Student: Hartree–Fock theory is supposed to minimise the energy, but the Dirac operator has negative-energy states below the bound levels. What kind of stationary point can a four-component calculation have?

Lecturer: We can decide that by expanding the energy to second order in orbital rotations. Here are the premises. The nuclei are clamped, and we use Hartree atomic units, in which c is the inverse fine-structure constant. With the rest energy subtracted, the one-electron operator is

h = c α·p̂ + (β − 1)c² + V.   (1)

Here α and β are the Dirac matrices in the standard representation, p̂ is the momentum and V is the nuclear attraction. The electrons repel through 1/r₁₂. The basis is finite and orthonormal, with finite matrix elements. It has M_L large functions, whose lower two components vanish, and M_S small functions, whose upper two components vanish. The state is one determinant of N orthonormal spinors, and all other orbitals are empty. Making its energy stationary is the Dirac–Hartree–Fock (DHF) problem.

Student: Spinors are complex, so I need to know where the conjugates go.

Lecturer: Let i, j label occupied orbitals, p, q empty (virtual) ones, and r, s, t, u any orbital. A star is complex conjugation and a dagger is the adjoint. Define

⟨rs|tu⟩ = ∫∫ φ_r†(1)φ_t(1) (1/r₁₂) φ_s†(2)φ_u(2) d³r₁ d³r₂,
⟨rs‖tu⟩ = ⟨rs|tu⟩ − ⟨rs|ut⟩.

The second integral changes sign when either pair of indices is exchanged, and ⟨rs‖tu⟩* = ⟨tu‖rs⟩. The Slater–Condon rules give the energy

E₀ = Σ_i h_ii + ½ Σ_ij ⟨ij‖ij⟩.

Now transform the orbitals with a unitary matrix U, so that φ′_i = Σ_r φ_r U_ri. Insert them into this energy and collect the coefficients in the density matrix D_rs = Σ_i U_ri U*_si. With sums running over all repeated indices,

E(D) = Σ h_sr D_rs + ½ Σ ⟨su‖rt⟩ D_rs D_tu.   (2)

Before the transformation the density matrix is D₀, the projector on the occupied orbitals. Put D = D₀ + δD. Because (2) is quadratic, its expansion ends after the second order:

E = E₀ + tr(F δD) + ½ Σ ⟨su‖rt⟩ δD_rs δD_tu.   (3)

The two cross terms are equal, since ⟨su‖rt⟩ = ⟨us‖tr⟩, and they combine with h into the Hermitian Fock matrix

F_sr = h_sr + G_sr,   G_sr = Σ_j ⟨sj‖rj⟩.

Student: But δD isn't free. The orbitals have to stay orthonormal.

Lecturer: We enforce that by writing U = exp(−κ) with κ anti-Hermitian. I write block matrices row by row, occupied orbitals first, and choose

κ = [[0, −x†], [x, 0]],   D₀ = [[1, 0], [0, 0]].

The complex numbers x_pi are unconstrained parameters.

Student: You have thrown away the diagonal blocks of κ. Couldn't they hide a direction in which the energy falls?

Lecturer: The energy is a function of D, and rotations within the occupied set or within the virtual set leave D₀ unchanged. Moreover, D is a projector. Linearising D² = D gives D₀ δD + δD D₀ = δD, which forces both diagonal blocks of a first-order change to vanish. We are about to see that x supplies every off-diagonal block, so by the inverse function theorem it reaches every nearby projector of rank N. Expand the exponentials:

D = exp(−κ) D₀ exp(κ) = D₀ − [κ, D₀] + ½ [κ, [κ, D₀]] + O(x³).

Block multiplication gives the first-order and second-order terms,

D₁ = −[κ, D₀] = [[0, −x†], [−x, 0]],
D₂ = ½ [κ, [κ, D₀]] = [[−x†x, 0], [0, xx†]].   (4)

The first-order energy comes from putting D₁ into the trace in (3):

E₁ = −Σ (F_pi x*_pi + F*_pi x_pi).

Treating x and x* as independent variables, we obtain the gradient at x = 0:

∂E/∂x*_pi = −F_pi.   (5)

Student: Why the minus sign?

Lecturer: It belongs to the convention. With exp(−κ) the occupied orbital becomes φ_i − Σ_p x_pi φ_p to first order, whereas exp(+κ) would reverse the sign of x and of the gradient. Either way, the energy is stationary if and only if all F_pi vanish.

Assume from now on that we are at such a point. Then F is block diagonal, and we can diagonalise each block with the rotations that leave D₀ unchanged. In these canonical orbitals F_rs = ε_r δ_rs.

Student: So the second-order energy is just a sum of orbital energy differences?

Lecturer: That is one of its two parts. Putting D₂ into the trace gives

tr(F D₂) = Σ (ε_p − ε_i) |x_pi|².

The other part, which I call Q, comes from putting D₁ twice into the last term of (3). Each factor is either (D₁)_pi = −x_pi or (D₁)_ip = −x*_pi, so there are four kinds of product. The two mixed kinds are equal after relabelling, which cancels the factor ½. The other two are complex conjugates of each other. Hence

Q = Σ ⟨pj‖iq⟩ x*_pi x_qj + Re Σ ⟨pq‖ij⟩ x*_pi x*_qj.

Regard x as a column with the compound index pi, and add the two parts:

E₂ = x†Ax + Re(x†Bx*),   (6)

A(pi,qj) = (ε_p − ε_i) δ_pq δ_ij + ⟨pj‖iq⟩,
B(pi,qj) = ⟨pq‖ij⟩.   (7)

The symmetries of the integrals make A Hermitian and B symmetric. If X is the column that stacks x on top of x*, then (6) reads

E₂ = ½ X† [[A, B], [B*, A*]] X.

This block matrix is the orbital Hessian.

Student: Nothing so far has used the Dirac operator. Where does relativity come in?

Lecturer: Through the spectrum of F. Split it as

F = (β − 1)c² + W,   W = c α·p̂ + V + G.

In our basis the first term has the eigenvalue 0, M_L times, and the eigenvalue −2c², M_S times. Let η be an upper bound on the spectral norm of the matrix W. Weyl's inequality for Hermitian matrices says that adding W moves each ordered eigenvalue by at most η. So M_L orbital energies lie within η of 0, and M_S lie within η of −2c².

I now assume η < c², which keeps the two groups apart. With the rest energy c² added back, the upper group is positive and the lower group is negative. I also assume that all occupied orbitals belong to the upper group. Label the positive-energy virtuals a and the negative-energy ones n. The x_ai are called electron–electron rotations, and the x_ni electron–positron rotations. Both kinds keep the number of electrons equal to N.

Student: Then what are the signs on the diagonal?

Lecturer: Antisymmetry gives B(pi,pi) = ⟨pp‖ii⟩ = 0. A rotation with a single nonzero parameter therefore has E₂ = A(pi,pi) |x_pi|², where

A(pi,pi) = ε_p − ε_i − ⟨pi‖pi⟩.   (8)

To control the integral, let w be the largest value of |Q| on the unit sphere ‖x‖² = Σ |x_pi|² = 1. It exists because the sphere is compact, and since Q is quadratic,

|Q| ≤ w ‖x‖².   (9)

In particular |⟨pi‖pi⟩| ≤ w. For a negative-energy virtual, (8) and Weyl's inequality then give

|A(ni,ni) + 2c²| ≤ 2η + w.   (10)

If we let c grow with the basis held fixed, G and w stay bounded, because they are built from fixed integrals and normalised orbitals. Thus η need grow no faster than c, and A(ni,ni)/(−2c²) tends to 1. In that sense these diagonal elements are about −2c².

Student: And for the positive-energy virtuals you will say that ε_a lies above ε_i. But (8) subtracts an integral from that difference.

Lecturer: It does, so positivity needs a premise. Removing the electron from orbital i, with the other orbitals frozen, changes the energy by −ε_i. Putting it into orbital a adds ε_a − ⟨ai‖ai⟩, because ε_a contains an interaction with the electron that is no longer in i. So A(ai,ai) is the energy change on replacing i by a in the determinant, and it is positive when that replacement raises the energy.

Stationarity does not guarantee this. A single electron in an excited eigenfunction of h has a stationary energy, yet mixing in a lower positive-energy eigenfunction lowers it.

Student: Even a positive diagonal wouldn't convince me. The matrix [[1, 2], [2, 1]] has one, and its eigenvalues are 3 and −1.

Lecturer: That is why we must bound the whole quadratic form. Define the two gaps

Δ₊ = min (ε_a − ε_i),   Δ₋ = min (ε_i − ε_n) ≥ 2c² − 2η,

with the minima taken over all such pairs. Combining the orbital energy part of E₂ with (9) gives

E₂ ≥ (Δ₊ − w) ‖x‖²   if all x_ni = 0,
E₂ ≤ −(Δ₋ − w) ‖x‖²   if all x_ai = 0.   (11)

My last premise is that

Δ₊ > w   and   Δ₋ > w.   (12)

The second inequality follows whenever 2c² > 2η + w. Under (12) the diagonal is positive for positive-energy virtuals and negative for negative-energy ones. More strongly, the energy has a strict local minimum over the electron–electron rotations and a strict local maximum over the electron–positron rotations.

Student: You have varied each kind with the other switched off. The Hessian couples them. Couldn't the coupling spoil the minimum?

Lecturer: Let us include it. Collect the real and imaginary parts of the x_ai in a real vector y, and those of the x_ni in a real vector z. With ᵀ for the transpose,

E₂ = ½ yᵀH₊y + yᵀCz + ½ zᵀH₋z.

By (11) and (12), H₊ is positive definite and H₋ is negative definite, hence invertible. Completing the square in z gives

E₂ = ½ yᵀTy + ½ (z − z₀)ᵀH₋(z − z₀),
z₀ = −H₋⁻¹Cᵀy,   T = H₊ − C H₋⁻¹ Cᵀ.   (13)

At fixed y the maximum lies at z₀ and equals ½ yᵀTy. Since −H₋⁻¹ is positive definite, yᵀTy ≥ yᵀH₊y for any C. The coupling cannot lower the curvature of the minimum. By Sylvester's law of inertia, (13) also shows that the Hessian has two positive eigenvalues for each of the N(M_L − N) parameters x_ai, and two negative ones for each of the N M_S parameters x_ni.

Student: That is a statement about the quadratic form. Does it hold for the energy itself?

Lecturer: It holds locally. The energy is smooth and H₋ is invertible, so the implicit function theorem gives a smooth solution z(y) of ∂E/∂z = 0 near the origin, whose linear term is z₀. By continuity the curvature in z remains negative definite there, so z(y) is a strict maximum. The function E(y, z(y)) has zero gradient at y = 0, and its Hessian is the positive definite T. Therefore, in a small enough neighbourhood of the DHF solution,

E₀ = min over y of [max over z of E(y, z)].   (14)

That is the minimax property. This last argument used two facts, that H₋ is negative definite and that T is positive definite, and (12) is a sufficient condition for both.

Student: I'd like to see it in a case where I can check every element.

Lecturer: Take a model of the hydrogen atom with one large and one small function. The nucleus is a point charge, so V = −Z/r, with r now the radius and Z = 1. For an exponent ζ > 0 and a constant normalised two-spinor ξ, put

f = (ζ³/π)^(1/2) exp(−ζr) ξ,
χ_L = (f, 0),   χ_S = (0, σ·p̂ f/ζ),

where σ denotes the Pauli matrices. Differentiating the exponential shows that σ·p̂ f/ζ equals σ·r̂ f up to a constant phase, r̂ being the radial unit vector. Since (σ·r̂)² = 1, the two basis functions have the same normalised density, with radial distribution ρ(r) = 4ζ³r² exp(−2ζr). Both have the potential energy −Z ∫ (ρ/r) dr = −Zζ. The operator c α·p̂ connects them with the element (c/ζ) ∫ |σ·p̂ f|² d³r = cζ. In the order large, small,

h = [[−Zζ, cζ], [cζ, −Zζ − 2c²]].

Write the occupied and the virtual orbital as

φ_i = cos θ χ_L + sin θ χ_S,
φ_n = −sin θ χ_L + cos θ χ_S.

Because ⟨ii‖ii⟩ = ⟨ni‖ii⟩ = 0, we have E = h_ii and F_ni = h_ni:

E(θ, ζ) = −Zζ − 2c² sin²θ + cζ sin 2θ,
F_ni = cζ cos 2θ − c² sin 2θ.   (15)

A real rotation x turns θ into θ − x. Its derivative is therefore dE/dx = −∂E/∂θ = −2F_ni, in agreement with E₁, sign included.

The gradient vanishes when tan 2θ = ζ/c. With R = √(c² + ζ²), the upper solution has cos 2θ = c/R and sin 2θ = ζ/R. Inserting these in (15), and using the trace of h for the other element, gives

ε_i = h_ii = −Zζ − c² + cR,
h_nn = −Zζ − c² − cR.

Student: Your Hessian contains electron repulsion integrals. This atom has one electron, so something must be wrong.

Lecturer: They cancel. The product χ_L†χ_S vanishes at every point and the two densities are equal, so φ_n†φ_i vanishes at every point too. The exchange integral is then zero. Both orbitals have the radial distribution ρ, and the shell theorem gives their Coulomb integral:

J = ⟨ni‖ni⟩ = 2 ∫₀^∞ dr [ρ(r)/r] ∫₀^r dr′ ρ(r′) = 5ζ/8.

The virtual orbital energy is ε_n = h_nn + J, and (8) subtracts the same J. Hence

A = h_nn − h_ii = −2cR,   B = 0.   (16)

You can check this without any expansion. The rotated orbital has weight cos²|x| on φ_i and sin²|x| on φ_n, and h_ni = 0, so

E(x) = ε_i + A sin²|x|.   (17)

The bound state is the maximum over the electron–positron rotation.

Student: But the model has no positive-energy virtual. What is left to minimise?

Lecturer: Within this basis the electron–electron block is empty. We can, however, vary the exponent. That changes the basis instead of rotating within it, but completing the square as in (13) works for any parameter in the place of y. Take z to be the change in θ. At the upper solution, (15) gives

∂²E/∂ζ² = 0,   ∂²E/∂ζ∂θ = 2c²/R,   ∂²E/∂θ² = −4cR.

These three play the parts of H₊, C and H₋, so

T = 0 − (2c²/R)²/(−4cR) = c³/R³ > 0.

Differentiating ε_i twice with respect to ζ gives the same result. At fixed θ the energy is linear in ζ, and the positive curvature arises from maximising over θ first.

The minimum lies where dε_i/dζ = −Z + cζ/R = 0. For Z < c, with γ = √(1 − Z²/c²), this gives ζ = Z/γ and R = c/γ. The energy and the Hessian element at the minimax point are then

E₀ = c²(γ − 1),   A = −2c²/γ.

Student: And the numbers?

Lecturer: With c = 137.036, the exponent is ζ = 1.0000266 per bohr and the mixing angle is θ = 0.003649 rad. The energies, in hartree, are

E₀ = ε_i = -0.5000067,
ε_n = -37558.61,
J = 0.625,
A = ε_n − ε_i − J = -37558.73,
−2c² = -37557.73.

The ratio A/(−2c²) is 1/γ = 1.0000266.

Now check the premises. The norms of c α·p̂, V and G are cζ, Zζ and J, so by the triangle inequality we may take their sum, η = 138.7 hartree. This is below c² = 18778.9 hartree. Here Q = −J|x|², so w = J, which is below Δ₋ = 37558.1 hartree.

Finally, by (17) a rotation of x = 0.01 rad toward the negative-energy orbital lowers the energy to -4.256 hartree. The curvature along that rotation is twice A, namely −4cR = -75117.5 hartree per rad², while the curvature of the maximised energy along the exponent is T = 0.99992 hartree bohr². The bound state of the model is a maximum over the electron–positron rotation, and that maximum is a minimum over the exponent.

The plot below shows the energy (15) against ζ for Z = 1 and c = 137.036, both maximised over θ and at three fixed angles, where θ₀ = 0.003649 rad is the mixing angle at the minimax point. Each fixed angle gives a straight line that touches the maximised energy from below, at the exponent for which tan 2θ = ζ/c. The maximised energy is the upper envelope of all such lines and curves upward, with its minimum E₀ = -0.5000067 hartree at ζ = 1.0000266 per bohr, where it touches the horizontal line for θ₀.

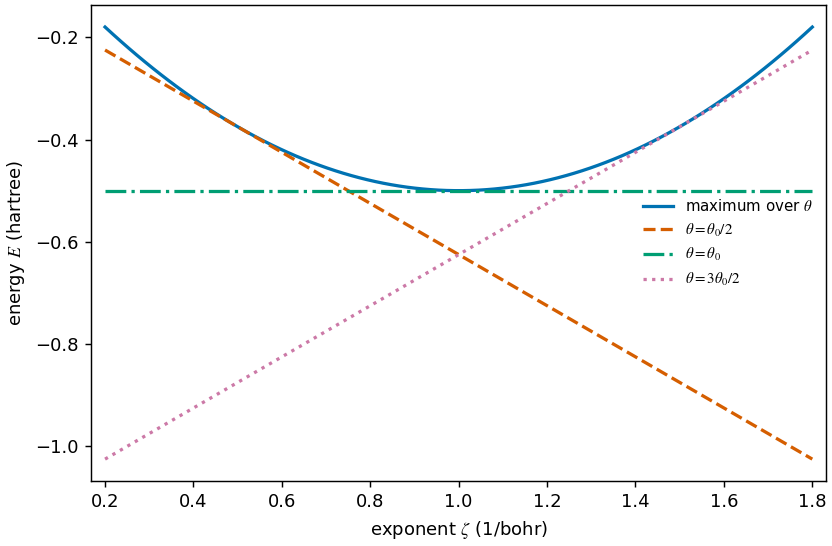

